**The result.** A metal seed strip occupies $0\le x\le L$. Its end at $x=0$ is insulated and its end at $x=L$ is contacted. The deposition current density $i(x)$ is counted positive when positive charge passes from the electrolyte into the metal. With sheet resistance $R_s$, Tafel slope $b$ (volts per e-fold of current) and an equipotential electrolyte,

$$i(x)=i_{\rm far}\sec^2\!\left(\frac{\theta x}{L}\right),\qquad \theta\tan\theta=\frac{R_s\,i_{\rm avg}L^2}{2b},\qquad 0<\theta<\frac{\pi}{2}.$$

Here $i_{\rm far}=i(0)$, and $i_{\rm avg}$ is the mean of $i$ over the strip. The comments below derive each part.

### 1. On the premises

- The seed has uniform thickness $d$ and resistivity $\rho$, so $R_s=\rho/d$. The solution therefore describes the instant before the deposit has changed the thickness.
- The metal potential $\phi$ depends on $x$ alone, being the same across the width and through the thickness.
- The electrolyte potential $\phi_s$ next to the surface is the same at every $x$.
- The state is steady, and all current crossing the surface flows along the seed to the contact.
- The kinetics follow the Tafel law with the same $i_0$ and $b$ everywhere:

$$i=i_0\,e^{\eta/b},\qquad \eta=\phi_s+E-\phi .$$

The constant $E$ is the equilibrium value of $\phi-\phi_s$, so $\eta$ is the cathodic overpotential, counted positive. A slope quoted per decade must be divided by $\ln 10$ to give $b$.

### 2. On the sign of the ohmic term

Let $J(x)$ be the current per unit width flowing in the seed toward $+x$. Charge balance on a slice between $x$ and $x+dx$ gives $J(x+dx)-J(x)=i\,dx$. Ohm's law gives the second relation, and the insulated end the third:

$$\frac{dJ}{dx}=i,\qquad \frac{d\phi}{dx}=-R_sJ,\qquad J(0)=0.$$

Since $\phi_s$ and $E$ are constant, $d\eta/dx=-d\phi/dx=R_sJ$. A second differentiation yields

$$\frac{d^2\eta}{dx^2}=R_s\,i .$$

Because $i>0$, $J$ is positive for every $x>0$, and $\eta$ rises toward the contact. The metal is most negative at the contact, and the deposition current is largest there.

### 3. On the disappearance of $i_0$

The Tafel law reads $\ln i=\ln i_0+\eta/b$. Two differentiations remove the constant $\ln i_0$:

$$\frac{d^2\ln i}{dx^2}=\frac{R_s}{b}\,i .$$

Define $u=\ln(i/i_{\rm far})$ and $\kappa=R_s i_{\rm far}/b$. The problem becomes

$$u''=\kappa e^{u},\qquad u(0)=0,\qquad u'(0)=0 .$$

The first condition is the definition of $i_{\rm far}$. The second is $J(0)=0$, because $u'=R_sJ/b$. When the average current is prescribed, $i_0$ affects the overpotential needed to drive the current, but not the current profile.

### 4. On the first integration

Multiply the equation by $u'$. Both sides are then derivatives:

$$\frac{d}{dx}\left(\frac{u'^2}{2}\right)=\frac{d}{dx}\left(\kappa e^{u}\right).$$

Integration from $0$ to $x$ with the two end conditions gives

$$u'^2=2\kappa\,(e^{u}-1).$$

The $-1$ comes from the insulated end. Writing the first integral as $u'^2=2\kappa e^u+C$, a choice $C\ge0$ would make $u'(0)^2=2\kappa+C$ positive, which means a current through that end. The condition $u'(0)=0$ fixes $C=-2\kappa$.

For $x>0$ the positive square root applies, because $u'=R_sJ/b>0$.

### 5. On the false constant solution

The squared equation is also satisfied by $u\equiv0$, a uniform current density. That function has $u''=0$, whereas the original equation demands $u''=\kappa>0$. Multiplication by $u'$ introduced it, and the second-order equation removes it.

It also removes functions that stay at zero over a finite length and rise later. Since $u''>0$ everywhere, $u'$ and $u$ are positive for every $x>0$. Division by $\sqrt{e^u-1}$ is therefore allowed there.

### 6. On the second integration

Start at a small $\varepsilon>0$, where the division is allowed:

$$\int_{u(\varepsilon)}^{u(x)}\frac{ds}{\sqrt{e^{s}-1}}=\sqrt{2\kappa}\,(x-\varepsilon).$$

Substitute $e^s=\sec^2\psi$ with $0<\psi<\pi/2$. Then $s=-2\ln\cos\psi$, so $ds=2\tan\psi\,d\psi$, while $\sqrt{e^s-1}=\tan\psi$. The integrand becomes the constant 2, and

$$2\psi(x)-2\psi(\varepsilon)=\sqrt{2\kappa}\,(x-\varepsilon).$$

As $\varepsilon\to0$, $u(\varepsilon)\to0$ and hence $\psi(\varepsilon)\to0$. This leaves $\psi(x)=x\sqrt{\kappa/2}$, and

$$i=i_{\rm far}e^u=i_{\rm far}\sec^2\!\left(x\sqrt{\kappa/2}\right).$$

Now name the value of $\psi$ at the contact $\theta=L\sqrt{\kappa/2}$. The profile takes its stated form, and the definition of $\kappa$ gives

$$i_{\rm far}=\frac{2b\,\theta^2}{R_sL^2}.$$

Direct substitution confirms the solution. The second derivative of $-2\ln\cos(\theta x/L)$ is $(2\theta^2/L^2)\sec^2(\theta x/L)$, which equals $R_s i/b$.

### 7. On the equation for $\theta$

The amplitude and $\theta$ are still tied to an unknown $i_{\rm far}$. The prescribed average closes the problem:

$$i_{\rm avg}=\frac1L\int_0^L i\,dx=i_{\rm far}\,\frac{\tan\theta}{\theta}.$$

Insert the expression for $i_{\rm far}$ from comment 6:

$$i_{\rm avg}=\frac{2b}{R_sL^2}\,\theta\tan\theta
\quad\Longrightarrow\quad
\theta\tan\theta=\Lambda,\qquad \Lambda=\frac{R_s\,i_{\rm avg}L^2}{2b}.$$

### 8. On which root to take

The equation $\theta\tan\theta=\Lambda$ has a root on every branch of the tangent. A root above $\pi/2$ would place a pole of $\sec^2$ at $x=\pi L/(2\theta)<L$, inside the strip, where the current density would be infinite. Hence $0<\theta<\pi/2$.

On this interval

$$\frac{d}{d\theta}(\theta\tan\theta)=\tan\theta+\theta\sec^2\theta>0,$$

and $\theta\tan\theta$ runs from 0 to infinity. Each $\Lambda>0$ therefore has exactly one admissible $\theta$.

The shape $i/i_{\rm avg}$ depends on the single number $\Lambda$. At fixed $\rho$, $b$ and $i_{\rm avg}$, a strip twice as long needs a seed four times as thick to keep the same shape.

### 9. On the factor 2 in $\Lambda$

If the current density were uniform, then $J=i_{\rm avg}x$, and the ohmic drop along the seed would be $R_si_{\rm avg}L^2/2=b\Lambda$. Thus $\Lambda$ is the uniform-current drop measured in units of $b$.

The actual drop follows from the Tafel law and the current ratio between the ends:

$$\Delta\eta=\eta(L)-\eta(0)=b\ln\frac{i(L)}{i_{\rm far}}=-2b\ln\cos\theta .$$

It can also be found from Ohm's law. Exchanging the order of the two integrations gives

$$\Delta\eta=R_s\int_0^L J\,dx=R_s\int_0^L(L-x)\,i(x)\,dx .$$

Here $i$ increases with $x$ while $L-x$ decreases. Chebyshev's integral inequality for oppositely ordered functions then gives $\Delta\eta<b\Lambda$. The uniform-current estimate therefore overstates the drop, and $e^{\Lambda}$ is an upper bound on $i(L)/i_{\rm far}$.

For small $\Lambda$, the expansions $\theta\tan\theta=\theta^2+\theta^4/3+\dots$ and $\sec^2\theta=1+\theta^2+2\theta^4/3+\dots$ combine to

$$\frac{i(L)}{i_{\rm far}}=1+\Lambda+\frac{\Lambda^2}{3}+\dots$$

### 10. On the ceiling at the far end

Since $\theta<\pi/2$, the amplitude formula gives a bound that does not contain the applied current:

$$i_{\rm far}<\frac{\pi^2 b}{2R_sL^2}.$$

As $\Lambda\to\infty$, $\theta\to\pi/2$ and $i_{\rm far}$ approaches this ceiling. Meanwhile $i_{\rm far}/i_{\rm avg}=\theta^2/\Lambda$ tends to zero. Within the premises, raising the total current cannot lift the far-end rate above the ceiling.

### 11. On control by potential

If the contact overpotential is prescribed instead of the average current, then $i(L)=i_0e^{\eta(L)/b}$ is known. Putting $i(L)=i_{\rm far}\sec^2\theta$ into the amplitude formula gives

$$\frac{\theta}{\cos\theta}=L\sqrt{\frac{R_s\,i(L)}{2b}} .$$

The left side increases from 0 to infinity on $0<\theta<\pi/2$, so this condition also fixes one $\theta$. The profile is the same function; the condition that selects $\theta$ has changed.

### 12. Numerical illustration: a gold seed in a sulfite bath

Take a strip of length 15 cm with a gold seed 100 nm thick, plated at an average current density of 20 A/m². The model assigns the film an assumed resistivity of 3 × 10⁻⁸ Ω m and the sulfite bath an assumed Tafel slope of 0.05 V per e-fold. The results belong to this model.

The sheet resistance is $R_s=\rho/d=$ 0.300 Ω per square. It gives

$$\Lambda=\frac{R_s\,i_{\rm avg}L^2}{2b}$$

with the value 1.35. The root of $\theta\tan\theta=\Lambda$ below $\pi/2$ is $\theta=$ 0.9551 rad.

The amplitude formula then gives $i_{\rm far}=$ 13.5 A/m². The profile and the rise of overpotential, $b\ln(i/i_{\rm far})$, are:

| $x/L$ | $i$ (A/m²) | $\eta(x)-\eta(0)$ (V) |
|---|---|---|
| 0 | 13.5 | 0 |
| 1/3 | 15.0 | 0.00516 |
| 2/3 | 20.9 | 0.0218 |
| 1 | 40.5 | 0.0549 |

The contact end plates at 3.00 times the rate of the insulated end. The uniform-current estimate of the drop is $b\Lambda=$ 0.0675 V, larger than the drop in the last row, as comment 9 requires. The far-end ceiling of comment 10 is 36.6 A/m² for this strip.

What does raising the applied current do to the plating rates at the two ends of this strip? The plot shows $i(L)$ and $i_{\rm far}$ against $i_{\rm avg}$ on logarithmic axes, with the length held at 15 cm, the seed thickness at 100 nm, the resistivity at 3 × 10⁻⁸ Ω m and the Tafel slope at 0.05 V per e-fold. Both ends start close to the uniform-current line, but then the contact end climbs ever further above it while the insulated end levels off below its ceiling.

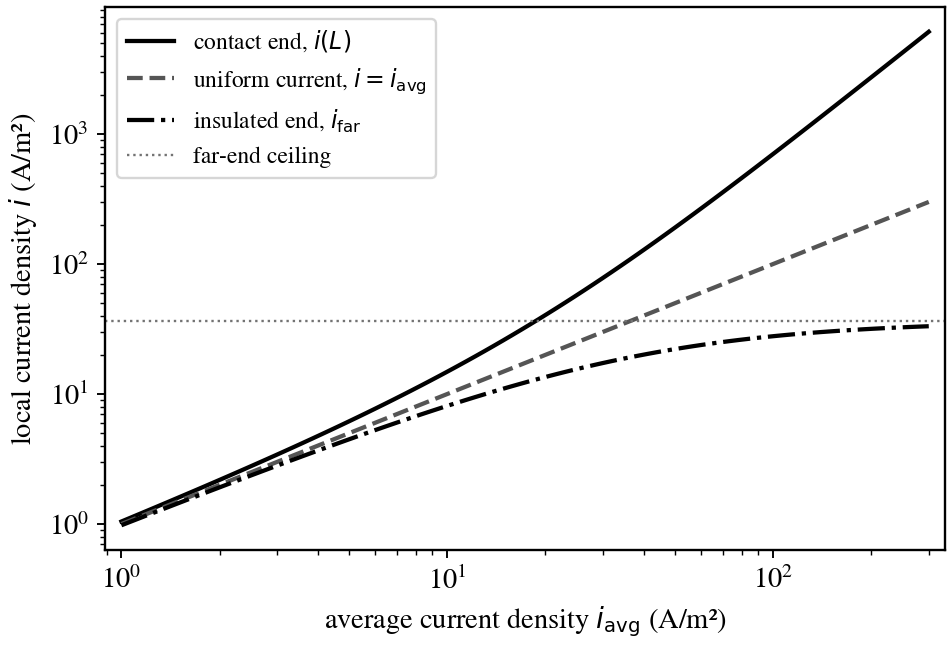

